# Appendix: Barrier height from the inverse-square capacitance intercept

**Conventions.** The metal fills $x<0$ and an n-type semiconductor fills $x>0$. The elementary charge is $q>0$, and $V$ is the voltage of the metal relative to the neutral semiconductor bulk, so $V>0$ is forward bias. The barrier $\phi_B$ is an energy: the conduction-band edge at the interface minus the metal Fermi level, with image-force lowering left out. The absolute permittivity along the interface normal is $\varepsilon$, and the contact area is $A$.

**Premises.** The donor density $N_D$ is uniform and fully ionized. Holes, traps, interfacial layers and series voltage drops are absent. The contact is laterally uniform, the semiconductor extends into a neutral bulk, and $\phi_B$ does not depend on $V$. The electron quasi-Fermi level $E_{Fn}$ is flat throughout the semiconductor. Electrons obey Boltzmann statistics, except in Problem 6, which replaces this premise.

The upward band bending is written as a positive voltage $\psi(x)$, defined by $E_c(x)-E_c(\infty)=q\psi(x)$. Its interface value is $\psi_s=\psi(0)$, and its value at $V=0$ is the built-in voltage $V_{bi}$.

## Problem 1. From the barrier to the built-in voltage

The conduction band has one isotropic parabolic minimum with mass $m^*$ and twofold spin degeneracy. Express $\phi_B$ through $V_{bi}$, $N_D$ and $T$, and find $\psi_s$ under bias.

**Solution.** With the energy $E$ measured from the band edge, the density of states per volume is

$$g(E)=\frac{1}{2\pi^2}\left(\frac{2m^*}{\hbar^2}\right)^{3/2}\sqrt{E}.$$

Let $\zeta=E_c(\infty)-E_{Fn}$. Boltzmann occupation gives the bulk electron density

$$n_\infty=e^{-\zeta/kT}\int_0^\infty g(E)\,e^{-E/kT}\,dE=N_c\,e^{-\zeta/kT}.$$

The integral $\int_0^\infty\sqrt{t}\,e^{-t}dt=\sqrt{\pi}/2$ then yields

$$N_c=2\left(\frac{m^*kT}{2\pi\hbar^2}\right)^{3/2}.$$

Neutrality of the bulk requires $n_\infty=N_D$, hence

$$\zeta=kT\ln\frac{N_c}{N_D}.$$

A voltage $V$ on the metal places its Fermi level at $E_{Fm}=E_{Fn}-qV$. The band edge at the interface lies at $E_{Fm}+\phi_B$, and the band edge in the bulk lies at $E_{Fn}+\zeta$. Their difference is

$$q\psi_s=\phi_B-\zeta-qV.$$

Setting $V=0$ gives $qV_{bi}=\phi_B-\zeta$. Therefore

$$\psi_s=V_{bi}-V,\qquad \phi_B=qV_{bi}+kT\ln\frac{N_c}{N_D}.$$

The barrier thus follows once the capacitance has supplied $V_{bi}$.

## Problem 2. Charge stored in the semiconductor

Find the semiconductor charge per area, $Q$, as a function of $\psi_s>0$, keeping the mobile electrons in Poisson's equation.

**Solution.** A flat quasi-Fermi level gives $n(x)=N_D\,e^{-q\psi(x)/kT}$. The electrostatic potential relative to the bulk is $-\psi$, so Poisson's equation reads

$$\frac{d^2\psi}{dx^2}=\frac{qN_D}{\varepsilon}\left(1-e^{-q\psi/kT}\right).$$

Introduce the scaled bending $u=q\psi/kT$ and the Debye length $L=\sqrt{\varepsilon kT/(q^2N_D)}$. Then

$$u''=\frac{1-e^{-u}}{L^2}.$$

Multiplication by $u'$ makes both sides total derivatives. Both $u$ and $u'$ vanish in the bulk, so integration from there gives

$$\frac{(u')^2}{2}=\frac{1}{L^2}\int_0^u\left(1-e^{-w}\right)dw=\frac{u-1+e^{-u}}{L^2}.$$

The right-hand side is positive for $u>0$, because it vanishes at $u=0$ and its derivative is positive beyond that point. The bending decreases away from the interface, which selects the negative root:

$$u'=-\frac{1}{L}\sqrt{2\left(u-1+e^{-u}\right)}.$$

The charge per area is the integral of the charge density $\varepsilon\psi''$ from the interface to the bulk, which equals $-\varepsilon\psi'(0)$. With $u_s=q\psi_s/kT$ and $\varepsilon kT/(qL)=qN_DL$,

$$Q=qN_DL\sqrt{2\left(u_s-1+e^{-u_s}\right)}.$$

In terms of voltages this is

$$Q=\sqrt{2q\varepsilon N_D\left[\psi_s-\frac{kT}{q}+\frac{kT}{q}e^{-q\psi_s/kT}\right]}.$$

## Problem 3. Capacitance and the straight line

Derive the differential capacitance. Show that $1/C^2$ becomes linear in $V$ when $e^{-u_s}$ is dropped, and find the voltage intercept $V_0$. Identify the origin of the thermal term.

**Solution.** The metal carries the charge $-Q$ per area. Its change with $V$ defines $C=-A\,dQ/dV$. Since $\psi_s=V_{bi}-V$, this equals $A\,dQ/d\psi_s$. Differentiating the result of Problem 2 gives

$$C=\frac{\varepsilon A}{L}\,\frac{1-e^{-u_s}}{\sqrt{2\left(u_s-1+e^{-u_s}\right)}}.$$

The inverse square is therefore

$$\frac{1}{C^2}=\frac{L^2}{\varepsilon^2A^2}\,g(u_s),\qquad g(u)=\frac{2\left(u-1+e^{-u}\right)}{\left(1-e^{-u}\right)^2}.$$

Dropping $e^{-u_s}$ leaves $g=2(u_s-1)$. Insertion of $L^2=\varepsilon kT/(q^2N_D)$ produces

$$\frac{1}{C^2}=\frac{2}{q\varepsilon N_DA^2}\left(V_{bi}-V-\frac{kT}{q}\right).$$

The extrapolated line reaches zero at

$$V_0=V_{bi}-\frac{kT}{q}.$$

The thermal term comes from the electrons that penetrate the edge of the depleted region. To see this, consider a box of charge density $qN_D$ that ends abruptly at $x=W$. It stores $Q=qN_DW$ and has the bending $qN_DW^2/(2\varepsilon)=Q^2/(2q\varepsilon N_D)$. The charge found in Problem 2, with the exponential dropped, instead satisfies

$$\psi_s=\frac{Q^2}{2q\varepsilon N_D}+\frac{kT}{q}.$$

For equal charge, the diffuse edge thus requires a bending larger by $kT/q$. This offset does not depend on bias, so it shifts the line without changing its slope.

The scaled bending $u$ is the only parameter of $g(u)$, which is plotted together with the line $2(u-1)$ that remains when the exponential is dropped. The full curve lies above the line and merges with it as the bending grows. The line reaches zero at $u=1$, the thermal offset $kT/q$ in voltage, whereas the full curve stays positive.

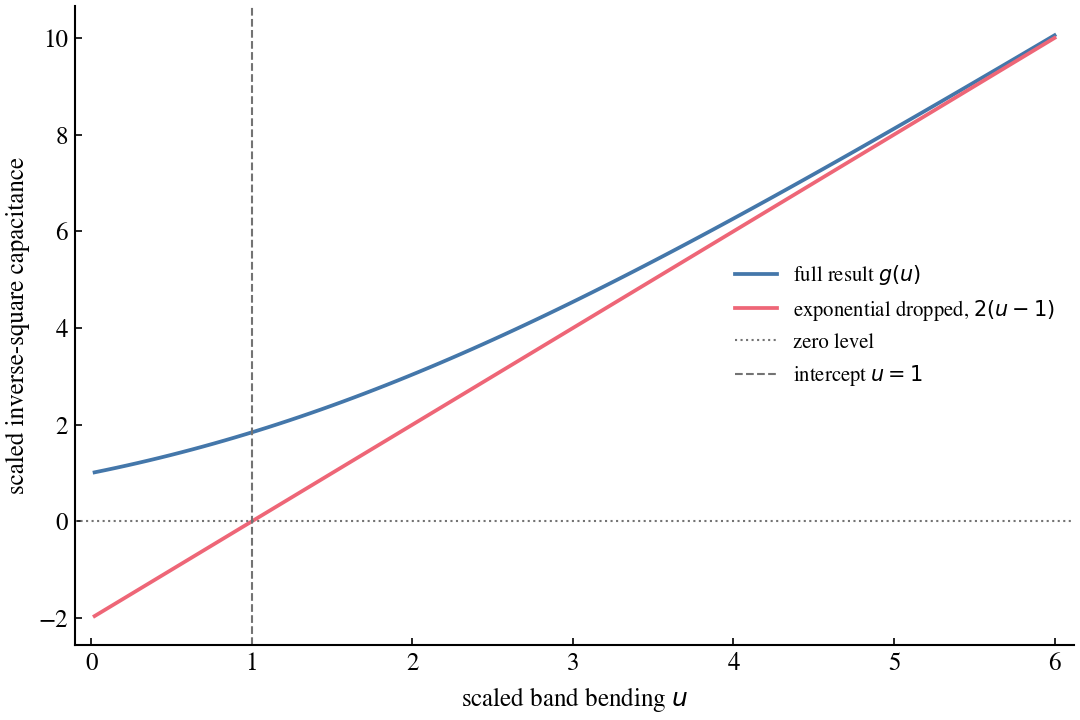

## Problem 4. Error from extrapolating at finite bending

A tangent is drawn to the full curve $1/C^2(V)$ at the scaled bending $u$. Find its intercept to first order in $e^{-u}$.

**Solution.** Expansion of the denominator of $g$ gives

$$g(u)=2(u-1)+(4u-2)e^{-u}+O\!\left(u\,e^{-2u}\right).$$

To the same order, its derivative is

$$g'(u)=2-(4u-6)e^{-u}.$$

The tangent reaches zero at $u_0=u-g/g'$. Division of the two expansions yields

$$\frac{g}{g'}=(u-1)+\left[(2u-1)+(u-1)(2u-3)\right]e^{-u},$$

and hence

$$u_0=1-\left(2u^2-3u+2\right)e^{-u}.$$

Because $V=V_{bi}-(kT/q)u$, the intercept of the tangent is

$$V_{0,\mathrm{tan}}=V_{bi}-\frac{kT}{q}+\frac{kT}{q}\left(2u^2-3u+2\right)e^{-u}.$$

At $u=10$ the last term is 0.0078 times $kT/q$. To first order, the extrapolated voltage is therefore too high, and the error falls exponentially once the exponential outweighs the quadratic factor.

The relative deviation of $g$ itself from $2(u-1)$ is, to first order,

$$\frac{2u-1}{u-1}\,e^{-u}=\left(2+\frac{1}{u-1}\right)e^{-u}.$$

For $u>1$ both factors decrease with $u$. In a set of reverse-bias readings, the largest first-order deviation thus belongs to the smallest reverse voltage.

## Problem 5. Barrier formula and its sensitivity

Combine the previous results into a formula for $\phi_B$. Then find how an incorrect area, permittivity or effective mass changes the barrier when $N_D$ is taken from the slope.

**Solution.** Problem 3 gives $V_{bi}=V_0+kT/q$. Insertion into the barrier relation of Problem 1 gives

$$\boxed{\frac{\phi_B}{q}=V_0+\frac{kT}{q}+\frac{kT}{q}\ln\frac{N_c}{N_D}}$$

Let $y=1/C^2$ and $s=-dy/dV>0$. Any point $(V,y)$ on the line determines the intercept through

$$V_0=V+\frac{y}{s},$$

and the slope determines the donor density through

$$N_D=\frac{2}{q\varepsilon A^2s}.$$

Neither $A$ nor $\varepsilon$ occurs in the expression for $V_0$. They affect the barrier through the logarithm if $N_D$ is inferred from the slope. Suppose that the analysis uses the area $\lambda A$ and the permittivity $\kappa\varepsilon$. The inferred donor density is then $N_D/(\lambda^2\kappa)$, and the barrier changes by

$$\Delta\phi_B=kT\ln\left(\lambda^2\kappa\right).$$

If $N_D$ is known independently, this change is absent. Replacing $m^*$ by $\mu m^*$ multiplies $N_c$ by $\mu^{3/2}$, which gives

$$\Delta\phi_B=\frac{3}{2}kT\ln\mu.$$

An error $\delta V_0$ enters without reduction, as $\Delta\phi_B=q\,\delta V_0$.

## Problem 6. First correction for Fermi–Dirac statistics

Replace Boltzmann statistics by Fermi–Dirac statistics and keep the other premises. Find the barrier at fixed $V_0$ to first order in $r=N_D/N_c$.

**Solution.** Define

$$F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{t^j\,dt}{1+e^{t-\eta}},$$

for which $dF_{3/2}/d\eta=F_{1/2}$. With $\eta=-\zeta/kT$ in the bulk, neutrality reads $F_{1/2}(\eta)=r$. The local density is $N_cF_{1/2}(\eta-u)$, so Poisson's equation becomes

$$u''=\frac{1}{L^2}\left[1-\frac{F_{1/2}(\eta-u)}{F_{1/2}(\eta)}\right].$$

The first integral is $(u')^2/2=G(u)/L^2$, with

$$G(u)=u-\frac{F_{3/2}(\eta)-F_{3/2}(\eta-u)}{F_{1/2}(\eta)}.$$

As in Problem 3, $1/C^2$ is proportional to $2G/(G')^2$. At large bending the terms containing $\eta-u$ vanish. This leaves $G'=1$ and $G=u-b$, where $b=F_{3/2}(\eta)/F_{1/2}(\eta)$. The intercept now lies at $u_0=b$, and the barrier obeys

$$\frac{\phi_B}{kT}=\frac{qV_0}{kT}+b-\eta.$$

For small $z=e^\eta$, the expansion $F_j=z-z^2/2^{j+1}+\dots$ applies. Inversion of the neutrality condition gives $z=r+r^2/2^{3/2}+\dots$, from which

$$\eta=\ln r+\frac{r}{2^{3/2}}+\dots,\qquad b=1+\frac{r}{2^{5/2}}+\dots$$

Since $2^{-3/2}=2\cdot2^{-5/2}$, the difference is

$$b-\eta=1-\ln r-\frac{r}{2^{5/2}}+\dots$$

The first two terms reproduce the boxed formula. The remaining term changes the barrier by

$$\Delta\phi_B=-\frac{kT}{2^{5/2}}\,\frac{N_D}{N_c}.$$

## Problem 7. Platinum on β-Ga₂O₃

A Pt contact of area 0.1 mm² lies on the (100) plane of β-Ga₂O₃ with $N_D=$ 10¹⁷ cm⁻³ at 300 K. The interface normal is $a^*$, along which the relative permittivity is 10.2 (room-temperature compiled value, Gopalan 2020). The density-of-states mass is assumed to be 0.3 electron masses. The table lists illustrative capacitance readings. Find $\phi_B$ and check the consistency of the data.

| Reverse voltage $-V$ (V) | $C$ (pF) | $1/C^2$ (nF⁻²) |
|---:|---:|---:|
| 1 | 57.35 | 304.0 |
| 3 | 41.50 | 580.6 |
| 5 | 34.16 | 857.0 |

**Solution.** *Linearity.* The middle voltage is the mean of the outer two. On a straight line, the middle value of $1/C^2$ must equal the mean of the outer values. That mean is 580.5 nF⁻², which agrees with the middle entry to within one part in a thousand.

*Slope and intercept.* The outer readings give

$$s=\frac{y_3-y_1}{V_1-V_3},$$

where the subscripts number the rows of the table. The result is $s=$ 138.2 nF⁻² V⁻¹. Extrapolation from the first reading, $V_0=V_1+y_1/s$, gives $V_0=$ 1.200 V.

*Donor density.* The slope and the permittivity give $N_D=$ 1.00 × 10¹⁷ cm⁻³. This agrees with the stated doping to within one per cent, so the stated value is used in the logarithm.

*Band-edge term.* The assumed mass gives $N_c=$ 4.12 × 10¹⁸ cm⁻³. The contributions to the barrier are then:

| Contribution | Value |
|---|---:|
| Intercept $qV_0$ | 1.200 eV |
| Diffuse depletion edge $kT$ | 0.026 eV |
| Bulk band-edge distance $kT\ln(N_c/N_D)$ | 0.096 eV |
| **Barrier $\phi_B$** | **1.322 eV** |

The built-in voltage is $V_{bi}=V_0+kT/q=$ 1.225 V. Equating the barrier with $qV_0$ would lose the two thermal contributions, which together amount to 122.0 meV.

*Dropped exponential.* At the smallest reverse voltage the scaled bending is $u=$ 86.1. By Problem 4, the largest first-order relative deviation of $1/C^2$ from the line is 8.3 × 10⁻³⁸.

*Statistics.* The ratio $N_D/N_c$ is 0.024, and the correction of Problem 6 is −0.11 meV.

*Parameter errors.* If $N_D$ were taken from the slope, an assumed area overestimate by the factor 1.05 would raise the inferred barrier by 2.5 meV. An assumed increase of the mass by the factor 1.1 would raise it by 3.7 meV.

*Return to the capacitance.* Insertion of the extracted $\phi_B$, the stated $N_D$ and the middle voltage into the full capacitance formula of Problem 3 gives 41.51 pF. The tabulated reading is 41.50 pF, so the two agree to within one part in a thousand.

For these illustrative readings and the assumed mass, the model contact has the barrier

$$\phi_B=qV_0+kT+kT\ln\frac{N_c}{N_D},$$

with the value 1.322 eV.